\textbf{Lecturer:} An Al$_{1-x}$In$_x$N film at 1000 K touches droplets of indium and a model metal M that does not enter the nitride. The droplets are held at indium mole fraction $y=$ 0.5, counting all solutes. The effective nitrogen pressure is $p=$ 25 MPa, meaning that ideal N$_2$ gas at $p$ would have the same nitrogen chemical potential. What is the largest $x$ at which the film loses no indium to the droplets?

Take these model assumptions:
\begin{itemize}
\item Pure InN has an assumed dissociation pressure $p_0=$ 100 MPa over indium of unit activity.
\item The film is a regular solution, $\gamma=\exp[\Omega(1-x)^2/RT]$, with assumed $\Omega=$ 12 kJ/mol. Here $\gamma$ is the activity coefficient of InN relative to pure InN.
\item The liquid is ideal, so $a_{\mathrm{In}}=y$.
\item Pressure does not change the chemical potentials of the condensed phases.
\end{itemize}

\textbf{Student (wrong attempt):} The reaction is
\begin{equation}
\mathrm{InN(film)}\rightleftharpoons \mathrm{In(liquid)}+\tfrac12\mathrm{N_2},
\qquad K=\left(\frac{p_0}{p^\circ}\right)^{1/2},
\end{equation}
with $p^\circ$ the standard pressure. The liquid is indium, so I set $a_{\mathrm{In}}=1$. Then
\begin{equation}
x\gamma=\left(\frac{p}{p_0}\right)^{1/2},
\end{equation}
which gives $x=$ 0.197.

\textbf{Lecturer:} Test that film against the actual droplets. From $\Delta G=-RT\ln K+RT\ln Q$, with $Q=a_{\mathrm{In}}(p/p^\circ)^{1/2}/(x\gamma)$,
\begin{equation}
\Delta G=RT\ln\frac{a_{\mathrm{In}}\,(p/p_0)^{1/2}}{x\gamma}.
\end{equation}
At your $x$ this is $RT\ln y=$ −5.76 kJ/mol. The symptom is the negative sign: your supposed limiting film still decomposes and feeds the droplets.

\textbf{Student:} But M does not appear in the reaction. Why should it count?

\textbf{Lecturer:} It dilutes the indium, which lowers the indium chemical potential by $RT\ln(1/y)$. The faulty line is $a_{\mathrm{In}}=1$.

\textbf{Student:} Couldn't I absorb that into $\gamma$?

\textbf{Lecturer:} No. In this model $\gamma$ describes InN in the film and is fixed by $x$ and $T$. The liquid needs its own activity. Requiring $\Delta G\ge0$ gives
\begin{equation}
x\gamma\le a_{\mathrm{In}}\left(\frac{p}{p_0}\right)^{1/2}.
\end{equation}

\textbf{Student:} Since $\gamma$ depends on $x$, could several compositions satisfy the equality?

\textbf{Lecturer:} Differentiate, with $w=\Omega/RT$:
\begin{equation}
\frac{d\ln(x\gamma)}{dx}=\frac1x-2w(1-x)=\frac{1-2w\,x(1-x)}{x}.
\end{equation}
Because $x(1-x)\le\tfrac14$, the slope is positive for $0<x<1$ when $w<2$. Here $w=$ 1.44, so $x\gamma$ rises steadily and the equality fixes one ceiling. With $a_{\mathrm{In}}=y$ it is $x=$ 0.0722.

InN activity in the film, $x\gamma$, is plotted against $x$ at 1000 K with $\Omega=$ 12 kJ/mol. The horizontal lines are the limits $a_{\mathrm{In}}(p/p_0)^{1/2}$ at $p=$ 25 MPa and $p_0=$ 100 MPa, for your $a_{\mathrm{In}}=1$ and for the actual $a_{\mathrm{In}}=y=$ 0.5. The rising curve meets each line only once, and the lower line moves the ceiling to a smaller $x$.

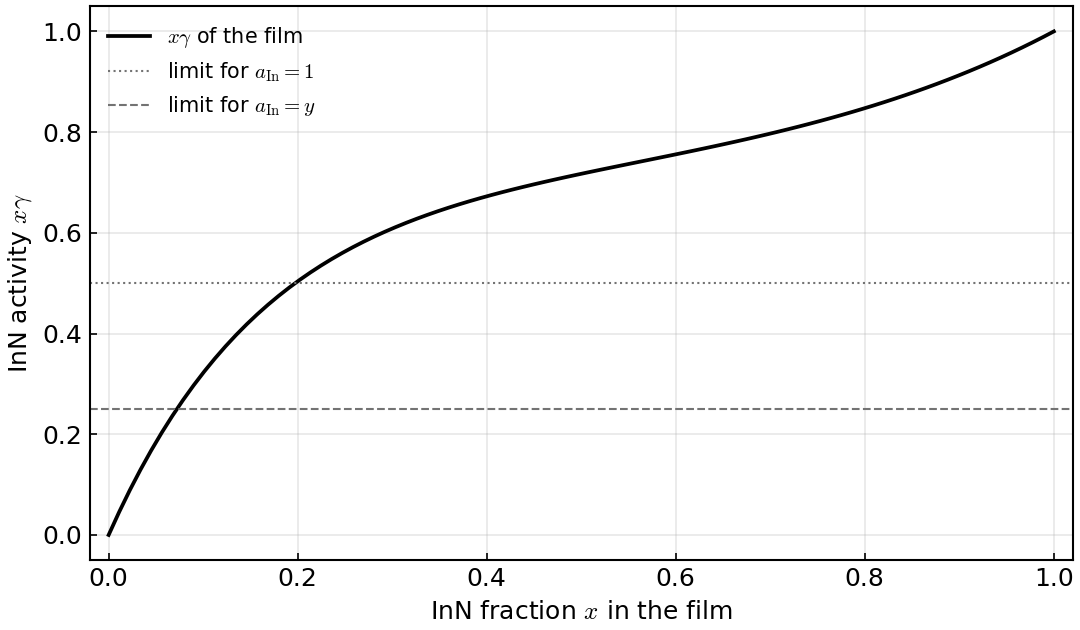

\textbf{Student:} How far off was I?

\textbf{Lecturer:} Your InN fraction was too high by 0.125, a factor of 2.73.

\textbf{Student:} Could I keep my composition by raising the nitrogen pressure?

\textbf{Lecturer:} Yes, in this model. At fixed $x$ and $T$, $x\gamma$ is fixed, so $y\,p^{1/2}$ must regain the value your formula gave to $p^{1/2}$. The effective pressure must therefore rise to $p/y^2=$ 100 MPa. For pure indium droplets, $a_{\mathrm{In}}=1$ and your original formula holds.